Dear colleague,

The first calculation in this letter is wrong: it takes the smaller of two equilibrium radii of a precipitate population for the stable one. I follow it to its false prediction of how much cobalt your internal sinks collect, then give you the symptom, the faulty line and the repair.

\paragraph{Premises.}
Take a closed piece of silicon at uniform temperature $T$, with $n$ equal spherical precipitates of radius $r$ per unit volume. No new ones nucleate, they carry no elastic energy, and their spacing is large compared with $r$. Let $\Omega$ be the precipitate volume per metal atom, which for CoSi$_2$ is the volume of one formula unit. The total metal concentration is the sum of a dissolved part $C$ and a precipitated part $P$:
\begin{equation}
C_{\mathrm{tot}}=C+P,\qquad P=\frac{4\pi n r^3}{3\Omega}.
\label{eq:balance}
\end{equation}
For the concentration in equilibrium with a sphere I adopt the Gibbs--Thomson law in its linear form,
\begin{equation}
C_{\mathrm{eq}}(r)=C_\infty\left(1+\frac{b}{r}\right),\qquad b=\frac{2\gamma\Omega}{k_BT},
\label{eq:gt}
\end{equation}
where $C_\infty$ is the solubility at a flat interface and $\gamma$ is the interface energy per unit area.

As a model of CoSi$_2$ in Si at $800\,^\circ$C ($1073.15$ K), I assume $C_\infty=10^{13}\,\mathrm{cm^{-3}}$, $\Omega=0.04\,\mathrm{nm^3}$, $\gamma=0.5\,\mathrm{J/m^2}$, $n=10^{5}\,\mathrm{cm^{-3}}$ and a cobalt diffusivity $D=10^{-5}\,\mathrm{cm^2/s}$. These give $b=2.70$ nm. All numbers below belong to this model. The contamination is $C_{\mathrm{tot}}=1.3 \times 10^{13}\,\mathrm{cm^{-3}}$ unless I name another.

\paragraph{The wrong attempt.}
Setting $C=C_{\mathrm{eq}}(r)$ in \eqref{eq:balance} gives
\begin{equation}
C_{\mathrm{tot}}-C_\infty=\frac{C_\infty b}{r}+\frac{4\pi n r^3}{3\Omega}.
\label{eq:coexist}
\end{equation}
The derivative of the right side, $-C_\infty b/r^2+4\pi n r^2/\Omega$, vanishes at a radius $r_m$, which also fixes a concentration scale $A$:
\begin{equation}
r_m^4=\frac{C_\infty b\,\Omega}{4\pi n},\qquad A=\frac{C_\infty b}{r_m}=\frac{4\pi n r_m^3}{\Omega}.
\label{eq:scales}
\end{equation}
With $x=r/r_m$ and $\sigma=(C_{\mathrm{tot}}-C_\infty)/A$, equation \eqref{eq:coexist} becomes
\begin{equation}
\sigma=g(x),\qquad g(x)=\frac1x+\frac{x^3}{3}=\frac43+\frac{(x-1)^2(x^2+2x+3)}{3x}.
\label{eq:g}
\end{equation}
At a root, $C-C_\infty=A/x$ and $P=Ax^3/3$. The function $g$ falls from infinity to $4/3$ at $x=1$ and then rises without bound. For $\sigma>4/3$ there are therefore two roots, $x_1<1<x_2$. The model has $r_m=30.4$ nm, $A=8.87 \times 10^{11}\,\mathrm{cm^{-3}}$ and $\sigma=3.38$, so that $x_1=0.296$ and $x_2=2.06$.

Now I argue, wrongly, that precipitates start small and grow, meet the smaller root first, and stay there because they are in equilibrium:
\begin{equation}
r_{\mathrm{stable}}=r_mx_1\qquad\text{(wrong).}
\label{eq:wrong}
\end{equation}
The wrong answer is a radius of $9.02$ nm, with $P=7.69 \times 10^{9}\,\mathrm{cm^{-3}}$. The sinks would hold $0.256$\,\% of the excess $C_{\mathrm{tot}}-C_\infty$, and the rest would stay in solution.

\paragraph{The symptom.}
Add some cobalt. Differentiating \eqref{eq:g} gives $dx/d\sigma=x^2/(x^4-1)$, and hence
\begin{equation}
\frac{dP}{dC_{\mathrm{tot}}}=\frac{x^4}{x^4-1},\qquad
\frac{dC}{dC_{\mathrm{tot}}}=\frac{1}{1-x^4}.
\label{eq:response}
\end{equation}
For $x<1$ the first derivative is negative and the second exceeds one. More contamination would make the precipitates smaller, and each added atom would put more than one atom into solution. Raising $C_{\mathrm{tot}}$ to $1.4 \times 10^{13}\,\mathrm{cm^{-3}}$ would shrink the radius from $9.02$ to $6.75$ nm.

The limit of vanishing interface energy turns this suspicion into a contradiction. On the smaller branch $P<A/3$, whatever the contamination, and by \eqref{eq:scales} $A$ is proportional to $b^{3/4}$. As $b\to0$, the attempt thus predicts $P\to0$: a supersaturated solution that precipitates nothing although interfaces cost nothing. Two-phase equilibrium at $b=0$ requires $C=C_\infty$ and $P=C_{\mathrm{tot}}-C_\infty$.

\paragraph{The faulty line.}
Equations \eqref{eq:coexist} to \eqref{eq:g} are sound. The fault is \eqref{eq:wrong}. A root of \eqref{eq:g} tells us that the net flux to a sphere vanishes, whereas stability depends on the sign of that flux on either side of the root. I supposed that spheres below $x_1$ grow, without computing that sign.

\paragraph{The mended derivation.}
Let the solution be dilute, $C\Omega\ll1$, and let growth be limited by quasi-stationary diffusion, with local equilibrium at the interface. Each sphere then gains $4\pi Dr\,[C-C_{\mathrm{eq}}(r)]$ atoms per unit time, so that
\begin{equation}
\frac{dr}{dt}=\frac{D\Omega}{r}\,\bigl[C-C_{\mathrm{eq}}(r)\bigr].
\label{eq:growth}
\end{equation}
Equations \eqref{eq:balance} and \eqref{eq:gt} give $C-C_{\mathrm{eq}}=A[\sigma-g(x)]$. In the scaled time $\tau=t/t_0$,
\begin{equation}
\frac{dx}{d\tau}=\frac{\sigma-g(x)}{x},\qquad
t_0=\frac{r_m^2}{D\Omega A}=\frac{1}{4\pi nDr_m},
\label{eq:flow}
\end{equation}
with $t_0=2.61 \times 10^{4}$ s in the model. The right side is negative below $x_1$, positive between the roots and negative above $x_2$. Spheres that start below $x_1$ dissolve, and those that start above it tend to $x_2$. Linearising about either root, where $\sigma-g=0$, shows that a small common displacement varies as $e^{\lambda\tau}$, with
\begin{equation}
\lambda=-\frac{g'(x)}{x}=\frac{1-x^4}{x^3}.
\label{eq:rate}
\end{equation}
This is positive at $x_1$ and negative at $x_2$. At $x_1$, growth lowers $C_{\mathrm{eq}}$ faster than it depletes the solution, so it feeds itself; at $x_2$, depletion wins. The smaller root is the critical radius for survival, and
\begin{equation}
r_{\mathrm{stable}}=r_mx_2 .
\label{eq:right}
\end{equation}
Both symptoms disappear. For $x>1$, equation \eqref{eq:response} makes $P$ increase with contamination. Also $C-C_\infty=A/x_2<A$, which tends to zero with $b$, so that $P\to C_{\mathrm{tot}}-C_\infty$.

The minimum contamination follows from $g\ge4/3$. Coexistence requires
\begin{equation}
C_{\mathrm{tot}}-C_\infty\;\ge\;\frac43\,\frac{C_\infty b}{r_m}
=\frac43\,(C_\infty b)^{3/4}\left(\frac{4\pi n}{\Omega}\right)^{1/4}.
\label{eq:bound}
\end{equation}
At equality the roots merge at $r_m$, and the precipitates hold one quarter of the excess. That state is marginal: larger spheres shrink towards it and smaller ones dissolve. Below the bound, \eqref{eq:flow} gives $d(x^2)/d\tau\le-2(4/3-\sigma)$, so a population starting at $x_0$ vanishes within a time
\begin{equation}
t_{\mathrm{diss}}\le\frac{t_0\,x_0^2}{2\,(4/3-\sigma)}.
\label{eq:dissolve}
\end{equation}
In the model the minimum total concentration is $1.118 \times 10^{13}\,\mathrm{cm^{-3}}$, which is $11.8$\,\% above the solubility. At $C_{\mathrm{tot}}=1.1 \times 10^{13}\,\mathrm{cm^{-3}}$ you would exceed the solubility, yet spheres starting at $r_m$ would be gone within $6.36 \times 10^{4}$ s.

Stability in \eqref{eq:right} refers to a common change of radius at fixed $n$. If the radii differ, sphere $i$ obeys $dx_i/d\tau=(\sigma-\langle x^3\rangle/3-1/x_i)/x_i$, where the brackets denote the population mean. Small deviations from $x_2$ with zero mean leave $\langle x^3\rangle$ unchanged to first order and grow at the scaled rate $1/x_2^3$. This is the onset of Ostwald ripening. Its time constant, $t_0x_2^3$, is $x_2^4-1=16.9$ times that of the common relaxation towards $x_2$.

\paragraph{The size of the error.}
At $C_{\mathrm{tot}}=1.3 \times 10^{13}\,\mathrm{cm^{-3}}$ the two choices compare as follows.

\begin{center}
\begin{tabular}{lll}
\hline
 & Wrong ($x_1$) & Mended ($x_2$)\\
\hline
Radius (nm) & $9.02$ & $62.6$\\
Dissolved $C$ (cm$^{-3}$) & $1.299 \times 10^{13}$ & $1.043 \times 10^{13}$\\
Precipitated $P$ (cm$^{-3}$) & $7.69 \times 10^{9}$ & $2.57 \times 10^{12}$\\
Share of excess gettered (\%) & $0.256$ & $85.6$\\
Small common displacement & grows & decays\\
Time constant $t_0/|\lambda|$ (s) & $685$ & $1.35 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

The slip leaves the bound \eqref{eq:bound} unchanged, because the two branches meet there, so checking the threshold would not reveal it to you. Above the bound $x_1$ falls and $x_2$ rises with contamination, and the error in the radius grows. In the case tabulated, the slip makes the radius too small, and the residual supersaturation $C-C_\infty$ too large, by the same factor $x_2/x_1=6.94$. It underestimates the gettered cobalt by the factor $(x_2/x_1)^3=334$.

The growth of the error with contamination appears in the figure, where I plot both equilibrium radii against $C_{\mathrm{tot}}$ for the model at $800\,^\circ$C and $n=10^{5}\,\mathrm{cm^{-3}}$. The branches leave $r_m=30.4$ nm together at the minimum total concentration, $1.118 \times 10^{13}\,\mathrm{cm^{-3}}$, on the left edge. As you add cobalt, the stable radius $r_mx_2$ rises, while the radius $r_mx_1$ that I first chose, in fact the critical radius for survival, falls.

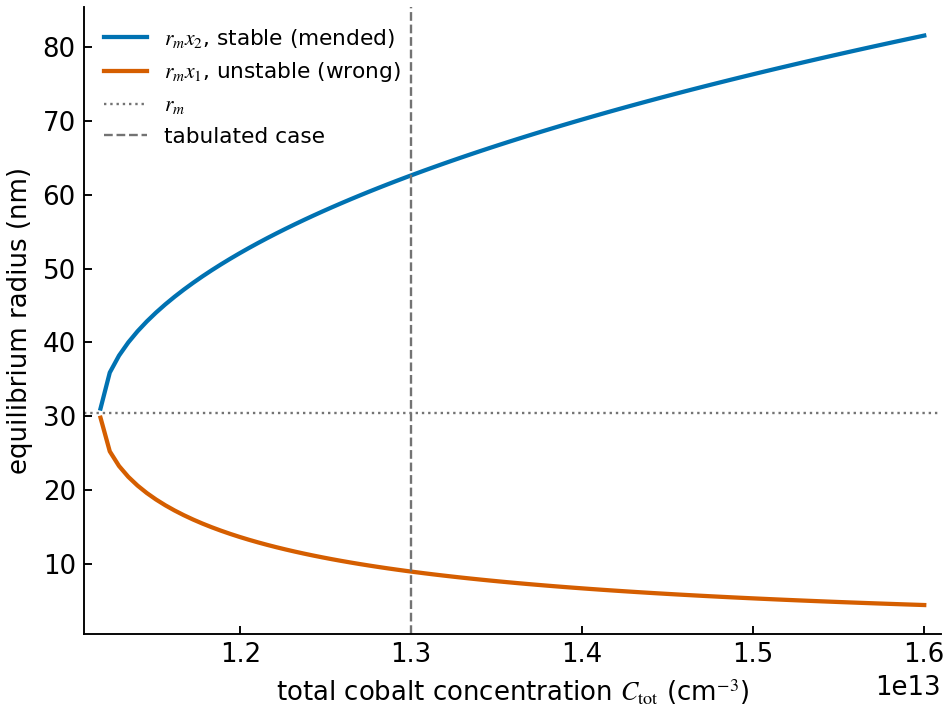

